# Intrinsic quantum-metric nonlinear Hall effect

## 1. Premises and conventions

I want the part of the direct current that is quadratic in a uniform static electric field $\mathbf E$ and independent of the relaxation time. The electron has charge $-e$ with $e>0$. Cartesian indices $a,b,c$ are summed when repeated, and $\partial_a=\partial/\partial k_a$. In $N$ dimensions $\int_k$ means $\int \mathrm d^Nk/(2\pi)^N$ over the Brillouin zone. I define the second-order tensor by $j_a^{(2)}=\chi_{abc}E_bE_c$, symmetric in $b$ and $c$.

The result holds under four premises.

1. The electrons are independent and there is no applied magnetic field. The Bloch Hamiltonian $H(\mathbf k)$ is smooth, with orthonormal eigenstates $|u_n\rangle$ and energies $\varepsilon_n$. The velocity operator is $\partial_aH/\hbar$.
2. The bands are nondegenerate, or $H$ splits in a $\mathbf k$-independent basis into blocks with nondegenerate bands. In the second case I treat each block separately and add the currents.
3. The field is weak. Each state follows it adiabatically, I expand in powers of $\mathbf E$, and I leave out interband tunnelling.
4. Collisions are described by one constant time $\tau$, with $\hbar/\tau$ small against the gaps within a block. They relax the occupation of each field-dressed state towards the Fermi function $f_0$ of that state's expectation value of $H$.

The Berry connection and curvature are

$$A_a^{nm}=i\langle u_n|\partial_au_m\rangle,\qquad \Omega_{ab}=\partial_aA_b^{nn}-\partial_bA_a^{nn}=-2\,\mathrm{Im}\langle\partial_au_n|\partial_bu_n\rangle .$$

Differentiating $\langle u_n|u_m\rangle=\delta_{nm}$ shows that $A_a^{mn}=(A_a^{nm})^*$. I drop the band label on quantities that belong to the single band $n$.

## 2. The dressed state and its velocity

I put the field into a vector potential $-\mathbf Et$. Translation symmetry is then kept, and an electron evolves under $H(\mathbf k(t))$ with

$$\hbar\dot{\mathbf k}=-e\mathbf E .$$

I look for the solution of the Schrödinger equation that reduces to band $n$ at zero field, in the form

$$|\psi(t)\rangle=\exp\left(-\frac{i}{\hbar}\int^t w\,\mathrm dt'\right)|\tilde u(\mathbf k(t))\rangle,\qquad \langle\tilde u|\tilde u\rangle=1 .$$

Acting on a function of $\mathbf k(t)$, the operator $i\hbar\,\partial_t$ becomes $-ieE_b\partial_b$. The Schrödinger equation therefore reads

$$\left(H+ieE_b\partial_b\right)|\tilde u\rangle=w|\tilde u\rangle. \tag{1}$$

For the dressed state I define

$$\tilde\varepsilon=\langle\tilde u|H|\tilde u\rangle,\qquad \tilde A_a=i\langle\tilde u|\partial_a\tilde u\rangle,\qquad \tilde\Omega_{ab}=\partial_a\tilde A_b-\partial_b\tilde A_a .$$

Projecting (1) on $\langle\tilde u|$ gives $w=\tilde\varepsilon+eE_b\tilde A_b$, which is real.

The velocity follows from the product rule applied to $\tilde\varepsilon$:

$$\hbar v_a=\langle\tilde u|\partial_aH|\tilde u\rangle=\partial_a\tilde\varepsilon-2\,\mathrm{Re}\langle\partial_a\tilde u|H|\tilde u\rangle .$$

In the last term I substitute $H|\tilde u\rangle=w|\tilde u\rangle-ieE_b|\partial_b\tilde u\rangle$ from (1). The piece containing $w$ drops out, because normalisation makes $\langle\partial_a\tilde u|\tilde u\rangle$ imaginary. What remains is $-2eE_b\,\mathrm{Im}\langle\partial_a\tilde u|\partial_b\tilde u\rangle$, so that

$$\hbar v_a=\partial_a\tilde\varepsilon+e\,\tilde\Omega_{ab}E_b. \tag{2}$$

Equation (2) holds at each order of the expansion. Its second term already carries one power of the field. For the velocity to second order I thus need $\tilde\Omega$ to first order and $\tilde\varepsilon$ to second order.

## 3. Field corrections to the connection and the energy

I fix the phase of $|\tilde u\rangle$ by making $\langle u_n|\tilde u\rangle$ real and positive. Normalisation then makes the first-order correction orthogonal to $|u_n\rangle$:

$$|\tilde u\rangle=|u_n\rangle+|\delta u\rangle+O(E^2),\qquad |\delta u\rangle=\sum_{m\ne n}c_m|u_m\rangle .$$

Projecting (1) on $\langle u_m|$ and keeping first-order terms gives $\varepsilon_mc_m+eE_bA_b^{mn}=\varepsilon_nc_m$. By premise 2 I may divide by the energy difference:

$$c_m=\frac{eE_bA_b^{mn}}{\varepsilon_n-\varepsilon_m}. \tag{3}$$

Premise 3 requires $|c_m|\ll1$.

The first-order change of the connection is $i\langle\delta u|\partial_au_n\rangle+i\langle u_n|\partial_a\delta u\rangle$. Differentiating $\langle u_n|\delta u\rangle=0$ turns the second term into $-i\langle\partial_au_n|\delta u\rangle$, the complex conjugate of the first. Their sum is $2\,\mathrm{Re}\sum_mA_a^{nm}c_m$, and with (3)

$$\tilde A_a=A_a^{nn}+eG_{ab}E_b,\qquad G_{ab}=2\,\mathrm{Re}\sum_{m\ne n}\frac{A_a^{nm}A_b^{mn}}{\varepsilon_n-\varepsilon_m}. \tag{4}$$

I call $G_{ab}$ the Berry connection polarisability. Exchanging $a$ and $b$ conjugates each numerator, so $G_{ab}$ is symmetric. A $\mathbf k$-dependent change of the phases of the eigenstates multiplies $A_a^{nm}$ and $A_b^{mn}$ by opposite phase factors, so $G_{ab}$ is gauge invariant. Like $\varepsilon_n$ and $\Omega_{ab}$, it is periodic over the zone, and I can integrate by parts without boundary terms.

The curl of (4) gives the dressed curvature,

$$\tilde\Omega_{ab}=\Omega_{ab}+e\left(\partial_aG_{bc}-\partial_bG_{ac}\right)E_c. \tag{5}$$

For the energy I expand $|\tilde u\rangle$ in the unperturbed states:

$$\tilde\varepsilon-\varepsilon_n=\langle\tilde u|H-\varepsilon_n|\tilde u\rangle=\sum_{m\ne n}(\varepsilon_m-\varepsilon_n)\,|\langle u_m|\tilde u\rangle|^2 .$$

The first-order amplitudes (3) therefore determine the energy to second order:

$$\tilde\varepsilon=\varepsilon_n-\frac{e^2}{2}G_{bc}E_bE_c. \tag{6}$$

## 4. The current, sorted by powers of the relaxation time

With premise 4 the steady, uniform Boltzmann equation is

$$-\frac e\hbar E_b\partial_bf=-\frac{f-f_0(\tilde\varepsilon)}{\tau}.$$

I solve it by iteration, taking the drift $e\tau E/\hbar$ small against the size of the Fermi surface. By (6) the difference between $\tilde\varepsilon$ and $\varepsilon_n$ is already of second order, so to that order

$$f=f_0(\tilde\varepsilon)+\frac{e\tau}{\hbar}E_b\,\partial_bf_0(\varepsilon_n)+\left(\frac{e\tau}{\hbar}\right)^2E_bE_c\,\partial_b\partial_cf_0(\varepsilon_n). \tag{7}$$

The current density is $j_a=-e\sum_n\int_kf\,v_a$. I multiply (7) by (2) and collect the terms quadratic in the field. From here on $f_0$ without an argument means $f_0(\varepsilon_n)$.

**Order $\tau^2$.** The last term of (7) multiplies $\partial_a\varepsilon_n/\hbar$. Two integrations by parts give the Drude term

$$j_a^{\rm D}=-\frac{e^3\tau^2}{\hbar^3}\sum_n\int_kf_0\,\partial_a\partial_b\partial_c\varepsilon_n\;E_bE_c. \tag{8}$$

**Order $\tau$.** The middle term of (7) multiplies $e\Omega_{ab}E_b/\hbar$. One integration by parts gives the Berry curvature dipole term

$$j_a^{\rm B}=\frac{e^3\tau}{\hbar^2}\sum_n\int_kf_0\,\partial_c\Omega_{ab}\;E_bE_c. \tag{9}$$

**Order $\tau^0$.** The first term of (7) multiplies both parts of (2). The first product is a total derivative, $f_0(\tilde\varepsilon)\,\partial_a\tilde\varepsilon=\partial_a\Phi(\tilde\varepsilon)$ with $\Phi'=f_0$, and its integral over the zone vanishes. This is true for any chemical potential, so a second-order shift of the chemical potential that keeps the density fixed does not change it.

The cancellation rests on premise 4. With $f_0(\varepsilon_n)$ as the target of relaxation, (6) would leave an extra current $(e^3/2\hbar)\sum_n\int_kf_0\,\partial_aG_{bc}E_bE_c$.

The second product is $-(e^2/\hbar)\sum_n\int_kf_0(\tilde\varepsilon)\,\tilde\Omega_{ab}E_b$. Its linear part is the anomalous Hall current. Its quadratic part comes from the correction (5), since the correction to the occupation enters at third order:

$$j_a^{\rm int}=-\frac{e^3}{\hbar}\sum_n\int_kf_0\left(\partial_aG_{bc}-\partial_bG_{ac}\right)E_bE_c. \tag{10}$$

Symmetrising in $b$ and $c$, I obtain the intrinsic tensor

$$\boxed{\;\chi^{\rm int}_{abc}=-\frac{e^3}{\hbar}\sum_n\int_kf_0\left[\partial_aG_{bc}-\tfrac12\left(\partial_bG_{ac}+\partial_cG_{ab}\right)\right]\;} \tag{11}$$

It contains the band energies, the eigenstates and the occupation, and it does not contain $\tau$. The bracket in (10) is antisymmetric in $a$ and $b$, so $\mathbf E\cdot\mathbf j^{\rm int}=0$. The current is a Hall current for every direction of the field, and the field does no work on it.

An integration by parts puts (10) into the form

$$j_a^{\rm int}=\frac{e^3}{\hbar}\sum_n\int_kf_0'(\varepsilon_n)\left(G_{bc}\,\partial_a\varepsilon_n-G_{ac}\,\partial_b\varepsilon_n\right)E_bE_c. \tag{12}$$

At zero temperature $f_0'=-\delta(\varepsilon_n-\mu)$, where $\mu$ is the chemical potential. The effect then belongs to the Fermi surface and vanishes when $\mu$ lies in a gap.

## 5. Symmetry

Inversion $P$ sends a state at $-\mathbf k$ to $\mathbf k$ by a constant unitary matrix. Time reversal $T$ does so with an additional complex conjugation. Inserting the transformed states in the definitions, I find these quantities at $\mathbf k$ in the transformed crystal:

| Operation | Energy | Connection | Curvature | Polarisability |
|---|---|---|---|---|
| $P$ | $\varepsilon_n(-\mathbf k)$ | $-A_a^{nm}(-\mathbf k)$ | $\Omega_{ab}(-\mathbf k)$ | $G_{ab}(-\mathbf k)$ |
| $T$ | $\varepsilon_n(-\mathbf k)$ | $A_a^{nm}(-\mathbf k)^*$ | $-\Omega_{ab}(-\mathbf k)$ | $G_{ab}(-\mathbf k)$ |
| $PT$ | $\varepsilon_n(\mathbf k)$ | $-A_a^{nm}(\mathbf k)^*$ | $-\Omega_{ab}(\mathbf k)$ | $G_{ab}(\mathbf k)$ |

Equation (11) has one $\mathbf k$-derivative acting on $G$. The substitution $\mathbf k\to-\mathbf k$ thus reverses its sign under $P$ and under $T$, and leaves it unchanged under $PT$. It vanishes if either $P$ or $T$ is a symmetry, and it is allowed when both are broken and their product survives. Two magnetic states related by $T$ have opposite $\chi^{\rm int}$.

In a $PT$-symmetric crystal the curvature sums to zero over the states of a given energy at each $\mathbf k$. The linear anomalous Hall current and the dipole term (9) then vanish. The Drude term (8) has three derivatives and the same parities as (11), so it is allowed as well.

In two dimensions the antisymmetric pair of indices in (10) has one independent value, $xy$. I define

$$\Lambda_c=\sum_n\int_kf_0\left(\partial_xG_{yc}-\partial_yG_{xc}\right),$$

and the sheet current becomes

$$\mathbf j^{\rm int}=-\frac{e^3}{\hbar}\,(\boldsymbol\Lambda\cdot\mathbf E)\;\mathbf E\times\hat{\mathbf z}. \tag{13}$$

A rotation about $z$ leaves the antisymmetric pair unchanged, so $\boldsymbol\Lambda$ rotates as an in-plane vector. No nonzero in-plane vector is invariant under a rotation by $2\pi/3$. A threefold axis $C_3$ along $z$ therefore forbids the in-plane effect, even when $P$ and $T$ are broken.

From (13) I read off $\chi^{\rm int}_{xyy}=-e^3\Lambda_y/\hbar$ and $\chi^{\rm int}_{yxy}=-\chi^{\rm int}_{xyy}/2$. The Drude tensor is symmetric in all three indices and cancels in the difference of these two components. With $PT$ symmetry I can thus extract the intrinsic part from the total tensor:

$$\chi^{\rm int}_{xyy}=\tfrac23\left(\chi_{xyy}-\chi_{yxy}\right).$$

## 6. Two bands: the quantum metric

The quantum metric measures the distance between neighbouring states through

$$1-|\langle u_n(\mathbf k)|u_n(\mathbf k+\delta\mathbf k)\rangle|^2=g_{ab}\,\delta k_a\delta k_b+O(\delta k^3).$$

Expanding the overlap and inserting a complete set of states gives

$$g_{ab}=\mathrm{Re}\,\langle\partial_au_n|\big(1-|u_n\rangle\langle u_n|\big)|\partial_bu_n\rangle=\mathrm{Re}\sum_{m\ne n}A_a^{nm}A_b^{mn}.$$

This is the sum in (4) without the weights $2/(\varepsilon_n-\varepsilon_m)$. In a block of two bands the sum has a single term, and

$$G_{ab}=\frac{2g_{ab}}{\varepsilon_n-\varepsilon_m}. \tag{14}$$

I write such a block as $H=d_0+\mathbf d\cdot\boldsymbol\sigma$, with Pauli matrices $\boldsymbol\sigma$, $D=|\mathbf d|$ and $\hat{\mathbf d}=\mathbf d/D$. Its energies are $d_0\pm D$. Two states of the same band have the squared overlap $(1+\hat{\mathbf d}\cdot\hat{\mathbf d}')/2=1-|\hat{\mathbf d}-\hat{\mathbf d}'|^2/4$. Hence

$$g_{ab}=\tfrac14\,\partial_a\hat{\mathbf d}\cdot\partial_b\hat{\mathbf d},\qquad G^\pm_{ab}=\pm\frac{g_{ab}}{D}. \tag{15}$$

The scalar $d_0$ does not enter $G$. It affects (11) through the occupation.

## 7. A model for an even-layer film on a substrate

As a model system for even-layer MnBi₂Te₄ on black phosphorus I assume two uncoupled Dirac sheets, $s=\pm1$, one for each face of the film. They have opposite helicities and opposite exchange masses, which stand for antiferromagnetic order. I represent the breaking of $C_3$ by the substrate through a tilt $\eta$, assumed equal on both sheets, with $|\eta|<1$. With $\mathbf p=\hbar v_0\mathbf k$, where $v_0$ is the Dirac velocity,

$$H_s=\eta p_x+s\left(p_x\sigma_y-p_y\sigma_x+\Delta\sigma_z\right). \tag{16}$$

Here $P$ exchanges the sheets and reverses $\mathbf k$, while $T$ reverses $\mathbf k$ and $\boldsymbol\sigma$. Each maps the parameters $(\eta,\Delta)$ to $(-\eta,-\Delta)$. The model is therefore $PT$-symmetric, and its tilt changes sign with the magnetic order. The sheets are the blocks of premise 2.

Both sheets have the energies $\eta p_x\pm D$ with $D=\sqrt{p^2+\Delta^2}$. Minimising over $\mathbf p$ puts the band edges at $\pm|\Delta|\sqrt{1-\eta^2}$. Equation (15) gives, for either sheet,

$$G^\pm_{ab}=\pm\frac{\hbar^2v_0^2}{4}\left(\frac{\delta_{ab}}{D^3}-\frac{p_ap_b}{D^5}\right).$$

In the curl the terms in $D^{-7}$ cancel, leaving

$$\partial_xG^\pm_{yy}-\partial_yG^\pm_{xy}=\mp\frac{\hbar^3v_0^3\,p_x}{2D^5},\qquad \partial_xG^\pm_{yx}-\partial_yG^\pm_{xx}=\pm\frac{\hbar^3v_0^3\,p_y}{2D^5}. \tag{17}$$

The occupation is even in $p_y$, so $\Lambda_x=0$. A filled lower band contributes nothing to $\Lambda_y$, because (17) is odd and absolutely integrable. The model has no zone boundary, so I count the lower band by its holes, and boundary terms are again absent.

I take zero temperature, $\eta>0$ and $\mu$ in the upper band. Adding the two sheets gives

$$\Lambda_y=-\frac{\hbar v_0}{4\pi^2}\,J,\qquad J=\int_{\eta p_x+D<\mu}\frac{p_x}{D^5}\,\mathrm d^2p .$$

I integrate over rings of constant $D$, with $\mathrm d^2p=D\,\mathrm dD\,\mathrm d\phi$ and $p_x=p\cos\phi$. Full and empty rings give zero. A partly filled ring is occupied for $\phi_0<\phi<2\pi-\phi_0$, where $\cos\phi_0=(\mu-D)/(\eta p)$. On it

$$\int p_x\,\mathrm d\phi=-2p\sin\phi_0=-\frac2\eta\sqrt{\eta^2(D^2-\Delta^2)-(\mu-D)^2}.$$

The radicand equals $(1-\eta^2)(D-D_1)(D_2-D)$, with roots that satisfy

$$D_1+D_2=\frac{2\mu}{1-\eta^2},\qquad D_1D_2=\frac{\mu^2+\eta^2\Delta^2}{1-\eta^2},\qquad (D_2-D_1)^2=\frac{4\eta^2\left[\mu^2-(1-\eta^2)\Delta^2\right]}{(1-\eta^2)^2}.$$

The substitution $y=1/D$ turns the remaining integral into $\sqrt{D_1D_2}$ times the first moment of a semicircle that spans $1/D_2<y<1/D_1$. That moment is the area times the position of the centre, so

$$\int_{D_1}^{D_2}\frac{\sqrt{(D-D_1)(D_2-D)}}{D^4}\,\mathrm dD=\frac{\pi(D_1+D_2)(D_2-D_1)^2}{16\,(D_1D_2)^{5/2}}.$$

I multiply by $-2\sqrt{1-\eta^2}/\eta$ to get $J$. The overall powers of $1-\eta^2$ cancel:

$$J=-\pi\eta\,\frac{\mu\left[\mu^2-(1-\eta^2)\Delta^2\right]}{(\mu^2+\eta^2\Delta^2)^{5/2}}.$$

With $\chi^{\rm int}_{xyy}=-e^3\Lambda_y/\hbar$ I arrive at

$$\chi^{\rm int}_{xyy}=-\frac{e^3\eta v_0}{4\pi}\;\frac{\mu\left[\mu^2-(1-\eta^2)\Delta^2\right]}{(\mu^2+\eta^2\Delta^2)^{5/2}}. \tag{18}$$

The reflection $p_x\to-p_x$ shows that $J$ is odd in $\eta$, so (18) holds for both signs of the tilt. For $\mu$ in the lower band three signs change: that of $G$, that of holes relative to electrons, and that of the tilt seen by the holes. The response is therefore odd in $\mu$, and (18) holds for all $|\mu|>|\Delta|\sqrt{1-\eta^2}$. It goes to zero at the band edges and is zero between them.

To first order in the tilt, its magnitude is $e^3|\eta|v_0(\mu^2-\Delta^2)/(4\pi\mu^4)$, which is largest at $|\mu|=\sqrt2\,|\Delta|$.

## 8. Numerical illustration

I assume the model parameters $v_0$ = 3.0 × 10⁵ m/s, $\Delta$ = 25 meV, $\eta$ = 0.1 and $\tau$ = 0.2 ps. The results below belong to the model and are not properties of the two materials. I set $\mu$ = 35 meV at zero temperature and apply $E_y$ = 100 V/cm, perpendicular to the tilt.

The premises involve three small ratios. Since $g_{yy}\le\hbar^2v_0^2/(4\Delta^2)$, the mixing amplitude (3) is at most $eE_y\hbar v_0/(4\Delta^2)$ = 7.9 × 10⁻⁴. The drift $e\tau E_y/\hbar$, divided by the Fermi wave number $\sqrt{\mu^2-\Delta^2}/(\hbar v_0)$ on the $k_y$ axis, is 0.024. The ratio of $\hbar/\tau$ to the smallest direct gap $2\Delta$ is 0.066. All three are below a tenth.

The closed form gives $\Lambda_y$ = 0.627 nm/eV and

$\chi^{\rm int}_{xyy}$ = −1.53 × 10⁻¹³ A m/V².

Integrating (12) numerically along the Fermi contour gives −1.53 × 10⁻¹³ A m/V², in agreement with (18).

The intrinsic Hall sheet current is $j_x^{\rm int}=\chi^{\rm int}_{xyy}E_y^2$ = −1.53 × 10⁻⁵ A/m. It corresponds to a field-induced Hall conductance $j_x^{\rm int}/E_y$ of −3.94 × 10⁻⁵ in units of $e^2/h$. This current is independent of $\tau$ and keeps its sign when the field is reversed. It changes sign when the magnetic order is reversed or $\mu$ is moved to $-\mu$, and it vanishes at $\eta=0$, where the model regains its threefold axis.

The closed form (18) gives the response at any chemical potential, and I plot it against $\mu$ for the tilts $\eta$ = 0.1, 0.2 and 0.4, holding $\Delta$ = 25 meV and $v_0$ = 3.0 × 10⁵ m/s fixed. It is zero in the gap and odd in $\mu$, and its magnitude peaks near $|\mu|=\sqrt2\,\Delta$ = 35.4 meV before it decays deeper in the bands. The height of the peak is nearly proportional to $\eta$, and the first-order expression, drawn for the largest tilt, stays close to the full result except near the band edges, which the tilt moves inwards.

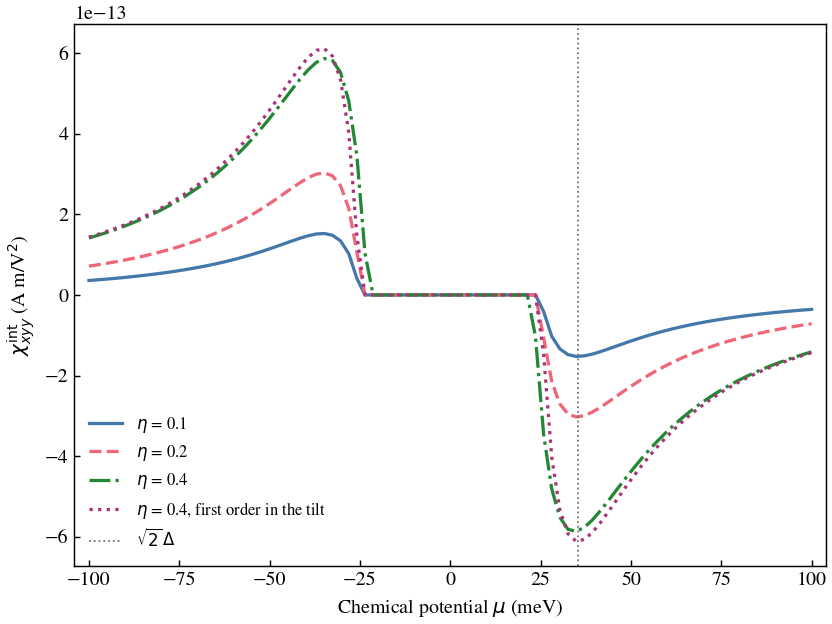

